Miscibility gap of the regular solution, worked out for In(x)Ga(1−x)N

1. Premises and conventions

I treat In(x)Ga(1−x)N as a crystal in which In and Ga share one cation sublattice, while N fills the anion sublattice. The composition x is the fraction of cation sites that hold In. I count amounts in moles of cations, so one mole of alloy contains x mol of InN and 1−x mol of GaN. I label InN as component A and GaN as component B.

My premises are these.

(a) Temperature T and pressure p are fixed, and the amounts of InN and GaN are conserved. Equilibrium is then the state of lowest Gibbs energy.
(b) Every phase I admit is a solid solution with the same crystal structure. Pure InN and pure GaN in that structure, at the same T and p, are the reference states.
(c) In and Ga occupy the cation sites at random.
(d) The enthalpy of mixing is a sum of pair energies between neighbouring cations. The pair energies depend on neither T nor x, and the volume of mixing is zero.
(e) Entropy other than that of the site arrangement is linear in x, so it cancels on mixing.
(f) Coexisting phases are free of mutual strain, and interfaces cost no energy. The Gibbs energies of the phases therefore add.

2. The Gibbs energy of mixing

Let each cation have z neighbouring cations, and let the pair energies be ε_AA, ε_AB and ε_BB. Each pair belongs to two cations, so there are z/2 pairs per cation. With random occupation a pair is In–In with probability x², mixed with probability 2x(1−x), and Ga–Ga with probability (1−x)². The energy per cation, less that of the separate pure crystals, is

(z/2)[x²ε_AA + 2x(1−x)ε_AB + (1−x)²ε_BB − xε_AA − (1−x)ε_BB].

I use x² − x = −x(1−x) and (1−x)² − (1−x) = −x(1−x). The bracket becomes x(1−x)(2ε_AB − ε_AA − ε_BB). Per mole of cations, with N_A the Avogadro constant,

H_mix = Ω x(1−x), Ω = N_A z [ε_AB − (ε_AA + ε_BB)/2].

A positive Ω means that a mixed pair costs more than the mean of the two like pairs. I take Ω > 0 from here on.

For the entropy I count the arrangements of xN In atoms on N sites:

W = N! / {(xN)! [(1−x)N]!}.

Stirling's formula gives ln n! = n ln n − n to leading order for large n. The linear terms cancel, and so do the terms in ln N. What remains is ln W = −N[x ln x + (1−x) ln(1−x)]. With S = k_B ln W, one mole of cations has

S_mix = −R[x ln x + (1−x) ln(1−x)].

The pure crystals have one arrangement each, so nothing is subtracted. From G_mix = H_mix − T S_mix I get

G_mix = Ω x(1−x) + RT[x ln x + (1−x) ln(1−x)].

At the ends, x ln x → 0 as x → 0, so G_mix vanishes for both pure components.

3. Scaled form and derivatives

I divide by RT and define w = Ω/(RT):

g(x) = G_mix/(RT) = w x(1−x) + x ln x + (1−x) ln(1−x).

Differentiating x ln x gives ln x + 1, and differentiating (1−x) ln(1−x) gives −ln(1−x) − 1. Hence

g′(x) = w(1−2x) + ln[x/(1−x)],
g″(x) = −2w + 1/x + 1/(1−x) = −2w + 1/[x(1−x)].

Exchanging x and 1−x leaves g unchanged. To use this symmetry I set y = 2x − 1, which runs from −1 to 1. Then x = (1+y)/2 and 1−x = (1−y)/2, and ln[(1+y)/(1−y)] = 2 artanh y. The slope becomes

g′ = h(y) = 2 artanh y − w y,

which is an odd function of y.

4. The spinodal

I test a homogeneous alloy of composition x against a split into two equal halves of compositions x+δ and x−δ. The mean composition is unchanged. Taylor expansion cancels the terms linear in δ, and the change in g is

[g(x+δ) + g(x−δ)]/2 − g(x) = g″(x) δ²/2 + terms of order δ⁴.

Where g″ < 0, an arbitrarily small split lowers the Gibbs energy, so the homogeneous alloy is unstable. Where g″ > 0, a sufficiently small split raises it. The boundary g″ = 0 is the spinodal:

x(1−x) = 1/(2w) = (1/2)RT/Ω.

Since x(1−x) = (1−y²)/4, this is 1 − y² = 2/w. For w > 2 it has the two roots

y = ±y_s, y_s = √(1 − 2/w), so x = (1 ± y_s)/2.

Between them g″ < 0, and outside them g″ > 0.

For w < 2 there is no real root. Because x(1−x) is at most 1/4, the term 1/[x(1−x)] is at least 4, and g″ ≥ 4 − 2w > 0 everywhere. For w = 2 the curvature vanishes at x = 1/2 and is positive elsewhere.

5. The stationary points of g

Next I look for the zeros of g′ when w > 2. One zero is y = 0, by oddness. For positive y I use

h′(y) = 2/(1−y²) − w.

This is negative for 0 < y < y_s and positive for y_s < y < 1. Starting from h(0) = 0, the function h therefore falls until y_s and then rises. As y → 1, artanh y grows without bound, so h does too. There is thus exactly one positive zero, which I call y_b, and it satisfies y_b > y_s. Oddness supplies the third zero at −y_b.

The corresponding compositions are

x₁ = (1−y_b)/2, x₂ = (1+y_b)/2 = 1 − x₁.

The signs of h on the intervals tell me the shape of g. It falls from x = 0 to x₁, rises from x₁ to 1/2, falls from 1/2 to x₂, and rises from x₂ to 1. So x₁ and x₂ are minima of equal depth, and x = 1/2 is a local maximum.

6. The convex hull and the binodal

I still have to show that x₁ and x₂ are the coexisting compositions. Setting g′ = 0 finds minima of the curve, whereas equilibrium at a fixed mean composition calls for the lowest Gibbs energy among all mixtures of phases. I do not assume beforehand that there are two phases or that their compositions are symmetric.

For w > 2 I construct a new function ĝ. Outside the interval from x₁ to x₂ it equals g. Inside, it has the constant value g(x₁) = g(x₂). Two properties follow.

First, ĝ is convex. Its slope is zero on the flat part and joins continuously to g′ at both ends, since g′(x₁) = g′(x₂) = 0. On the outer parts g″ > 0, because y_b > y_s puts them outside the spinodal. So the slope of ĝ never decreases with x.

Second, ĝ ≤ g. Outside the interval the two are equal. Strictly inside it, the shape found in section 5 gives g(x) > g(x₁).

Now let an alloy of mean composition x̄ consist of any number of phases, with cation fractions f_i and compositions x_i. Conservation requires Σ f_i = 1 and Σ f_i x_i = x̄. The scaled Gibbs energy obeys

Σ f_i g(x_i) ≥ Σ f_i ĝ(x_i) ≥ ĝ(x̄).

The first step uses ĝ ≤ g, and the second is Jensen's inequality for a convex function.

For x₁ < x̄ < x₂ the lower bound is g(x₁). A mixture of the two phases x₁ and x₂ reaches it. No other choice does: a phase strictly inside the interval has g(x_i) > g(x₁), and so does a phase outside it, because g falls towards x₁ from the left and rises from x₂ to the right. Hence x₁ and x₂ are the coexisting compositions. Conservation fixes the fraction f₂ of cations in the In-rich phase:

(1−f₂)x₁ + f₂x₂ = x̄, so f₂ = (x̄ − x₁)/(x₂ − x₁).

This is the lever rule.

For x̄ outside the interval, the tangent to ĝ at x̄ touches ĝ at no other composition when x̄ is not an end point of the interval. One homogeneous phase is then the equilibrium state. For w ≤ 2, section 4 makes g itself strictly convex, and every alloy is homogeneous at equilibrium.

The binodal is therefore g′ = 0 with the root x = 1/2 discarded:

ln[x/(1−x)] = (Ω/RT)(2x − 1), x ≠ 1/2.

The discarded root solves the equation at every temperature, but for w > 2 it is the local maximum of g.

7. Chemical potentials as a second route

The same result must follow from equal chemical potentials. For n_A moles of InN and n_B moles of GaN in one phase, n = n_A + n_B and x = n_A/n. The total Gibbs energy of mixing is n G_mix(x). With ∂x/∂n_A = (1−x)/n and ∂x/∂n_B = −x/n,

μ_A − μ_A° = G_mix + (1−x) dG_mix/dx,
μ_B − μ_B° = G_mix − x dG_mix/dx.

The superscript ° marks the pure component. I insert G_mix and collect terms. For A, the Ω terms are Ω(1−x)[x + 1 − 2x] = Ω(1−x)², and the logarithms add up to RT ln x. For B, the Ω terms are Ωx[(1−x) − (1−2x)] = Ωx², and the logarithms give RT ln(1−x). Thus

μ_A − μ_A° = RT ln x + Ω(1−x)²,
μ_B − μ_B° = RT ln(1−x) + Ωx².

At x₁ and x₂ the slope dG_mix/dx is zero, so both expressions reduce to G_mix. Since G_mix(x₁) = G_mix(x₂), each component has the same chemical potential in both phases. This is the common-tangent condition, and here the tangent is horizontal.

I define activities by μ_i − μ_i° = RT ln a_i. Then

a_A = x exp[w(1−x)²], a_B = (1−x) exp[wx²].

On the binodal the two activities coincide:

a_A = a_B = exp[g(x₁)].

This equality is between activities, each referred to its own pure component. It does not set μ_A equal to μ_B, because the reference values need not agree.

8. The consolute point

At the consolute point the two coexisting phases become identical. The two spinodal compositions differ by y_s = √(1 − 2/w), which vanishes at w = 2, and both then lie at x = 1/2.

The critical conditions g″ = 0 and g‴ = 0 say the same. From section 3,

g‴(x) = −1/x² + 1/(1−x)² = (2x−1)/[x²(1−x)²].

This vanishes for x = 1/2 alone. Then g″(1/2) = 4 − 2w = 0 gives w = 2. The fourth derivative, 2/x³ + 2/(1−x)³, is positive, so g is still convex there. With w = Ω/(RT), the result is

x_c = 1/2, T_c = Ω/(2R).

I must also check that the binodal closes at this point. Solving h(y) = 0 for the temperature, with w/2 = T_c/T, gives

T_b/T_c = y/artanh y, or T_b = Ω(2x−1)/{R ln[x/(1−x)]}.

The series artanh y / y = 1 + y²/3 + y⁴/5 + … increases with |y|. So T_b falls as the composition moves away from 1/2 on either side, and T_b → T_c as y → 0. The binodal does close at the consolute point.

The spinodal, solved for the temperature, is

T_s/T_c = 1 − y² = 4x(1−x), or T_s = 2x(1−x)Ω/R.

I compare the two curves through their reciprocals. The series 1/(1−y²) = 1 + y² + y⁴ + … exceeds the series for artanh y / y term by term after the first. Hence T_b > T_s at every composition other than 1/2 and the pure ends, and the curves touch at the top.

Close to the top, T_b/T_c = 1 − y²/3 to second order in y. At a given temperature slightly below T_c this gives y_b² = 3(1 − T/T_c) to leading order, while y_s² = 1 − T/T_c. The binodal is therefore wider than the spinodal by a factor that tends to √3 as T → T_c.

9. Activities at the consolute point and below

At x = 1/2 and w = 2, both activity formulas give

a_A = a_B = (1/2) exp(w/4) = (1/2) exp(1/2) = 0.824.

Neither Ω nor T_c enters this number.

I can follow the common activity down the binodal. When w changes, x₁ moves too, but g′(x₁) = 0 removes that contribution. Hence

d g(x₁)/dw = ∂g/∂w = x₁(1−x₁) > 0.

Cooling raises w, so the activity shared by the two phases rises from its consolute value. It stays below 1, because g falls from g(0) = 0 to its minimum at x₁.

10. Numerical illustration

I take an assumed interaction parameter Ω = 25 kJ per mole of cations for the model alloy. The numbers below belong to this model. The consolute temperature is

T_c = Ω/(2R) = 1503 K.

I consider an alloy with x̄ = 0.30 held at T = 1100 K. This is below T_c, and w = Ω/(RT) = 2.73.

The spinodal formula gives y_s = 0.518, so the spinodal compositions are x = 0.241 and x = 0.759. The positive root of 2 artanh y = w y is y_b = 0.796, so the coexisting compositions are x₁ = 0.102 and x₂ = 0.898.

The alloy lies between the spinodal compositions, so the homogeneous state is unstable. At equilibrium the lever rule puts a fraction f₂ = 0.249 of the cations in the In-rich phase and the rest in the Ga-rich phase.

The gain in Gibbs energy is

RT[g(x̄) − g(x₁)] = 386 J per mole of cations.

Before separation the activities are a_A = 1.15 for InN and a_B = 0.895 for GaN. The InN value exceeds 1, so transferring a small amount of InN from the homogeneous alloy to pure InN would lower the Gibbs energy. After separation both activities equal exp[g(x₁)] = 0.924. The activity of InN has fallen and that of GaN has risen.

Finally, I cool the same composition from above T_c, keeping it homogeneous. It crosses the binodal at T_b = 1419 K and the spinodal at T_s = 1263 K. Between these temperatures the homogeneous alloy is metastable: a sufficiently small split raises its Gibbs energy, although separation into the two binodal phases lowers it. Below T_s it is unstable, which includes the chosen 1100 K.

The binodal lies above the spinodal on both sides of x = 1/2, and the two curves meet at the consolute point. Both temperatures are plotted against composition for Ω = 25 kJ per mole of cations. The vertical line marks the cooled alloy with x̄ = 0.30, which crosses the binodal first and then the spinodal before it reaches the horizontal line at 1100 K.

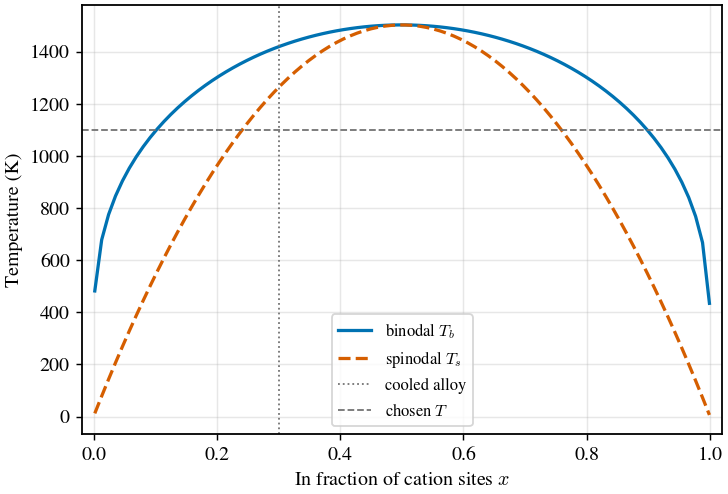

